Two-sided bounds for a tapered heat path

Setup
A planar conductor fills 0 < x < L, |y| < w(x)/2, with thickness b and constant conductivity k. The width w is positive and continuous, with bounded piecewise continuous slope w′. Heat flow is steady and source-free. All faces are insulated except the flat ends x = 0 and x = L, each at uniform temperature. R is the temperature difference divided by the heat flow Q.

Bounds for any w(x)
Dirichlet's principle: 1/R ≤ k∫|∇θ|² dV for every continuous trial θ equal to 1 on one end and 0 on the other. Let J = ∫₀ᴸ dx/w and choose θ′(x) = −1/(wJ). The right side becomes kb/J, so R ≥ J/(kb).

Thomson's principle: R ≤ ∫|q|² dV/(kQ²) for every divergence-free trial flux q that carries Q and does not cross the insulated faces. Choose
qx = Q/(bw), qy = Q y w′/(bw²).
Its divergence vanishes, and at y = ±w/2 the ratio qy/qx = ±w′/2 is the slope of the side. Since ∫y² dy = w³/12 across the width,

∫₀ᴸ dx/(kbw) ≤ R ≤ ∫₀ᴸ (1 + w′²/12) dx/(kbw).

Dimensional analysis
Take a linear taper from w₀ to w₁ > w₀. The dimensionless resistance ρ = kbR depends on two ratios, r = w₁/w₀ and λ = L/w₀. The slope is s = (r − 1)/λ. With M = (r − 1)/ln r, the bounds read
λ/M ≤ ρ ≤ (λ/M)(1 + s²/12).

Regimes
• Long taper (λ → ∞, r fixed): ρ exceeds λ/M by a fraction between 0 and (r − 1)²/(12λ²).

• Nearly uniform (r = 1 + ε, ε → 0, λ fixed): both bounds give ρ = λ[1 − ε/2 + O(ε²)].

• Short taper (λ → 0, r fixed): the upper bound above diverges. Sending the flux uniformly through the strip |y| < w₀/2 gives ρ ≤ λ instead. For a lower bound, take θ = 1 − x/L in that strip and, on each side, multiply it by a factor falling linearly from 1 to 0 over a distance L. Each side adds at most 2/3 to 1/ρ, so
λ/(1 + 4λ/3) ≤ ρ ≤ λ.
Hence ρ → λ, which is M times the one-dimensional value.

• Large width ratio (r → ∞, s fixed): let α = arctan(s/2). Making part of a body perfectly conducting cannot raise R. Comparing the taper with circular sectors inside and around it gives, for r cos α > 1,
ln(r cos α)/(2α) ≤ ρ ≤ ln(r/cos α)/(2α).
The ratio of R to J/(kb) therefore tends to s/(2α) = 1 + s²/12 + O(s⁴). No constant smaller than 1/12 can serve in the general upper bound.

Crossovers
The two upper bounds meet at λ = (r − 1)/√[12(M − 1)]. The lower bounds λ/M and λ/(1 + 4λ/3) meet at λ = 3(M − 1)/4. Above each crossover the taper bound is the tighter one; below it, the short-taper bound is.

Numbers for a model metal lead-frame finger
Inputs: w₀ = 0.2 mm, w₁ = 0.6 mm, b = 0.2 mm and an assumed k = 200 W/(m K). The upper bounds cross at L = 0.127 mm, the lower bounds at L = 0.123 mm.

L = 1 mm: s = 0.400, and R lies between 68.66 and 69.58 K/W. The one-dimensional formula is low by at most 1.33 % of its own value.

L = 0.05 mm: s = 8. The taper bounds give 3.43 to 21.7 K/W; the short-taper bounds narrow this to 4.69 to 6.25 K/W. Here the one-dimensional value lies below the permitted interval.

Relative to the one-dimensional value J/(kb), the tighter upper and the tighter lower bound on R are plotted against L, with w₀ = 0.2 mm and w₁ = 0.6 mm held fixed. Toward short L both approach M = 1.82, and toward long L both approach 1. The permitted interval is widest around the crossovers, where neither limit fixes R closely.

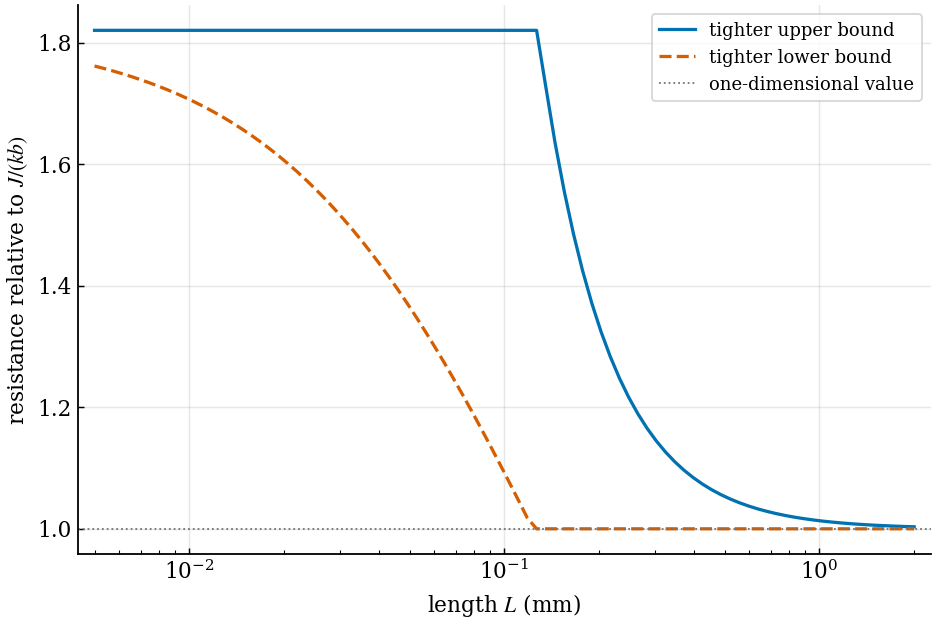

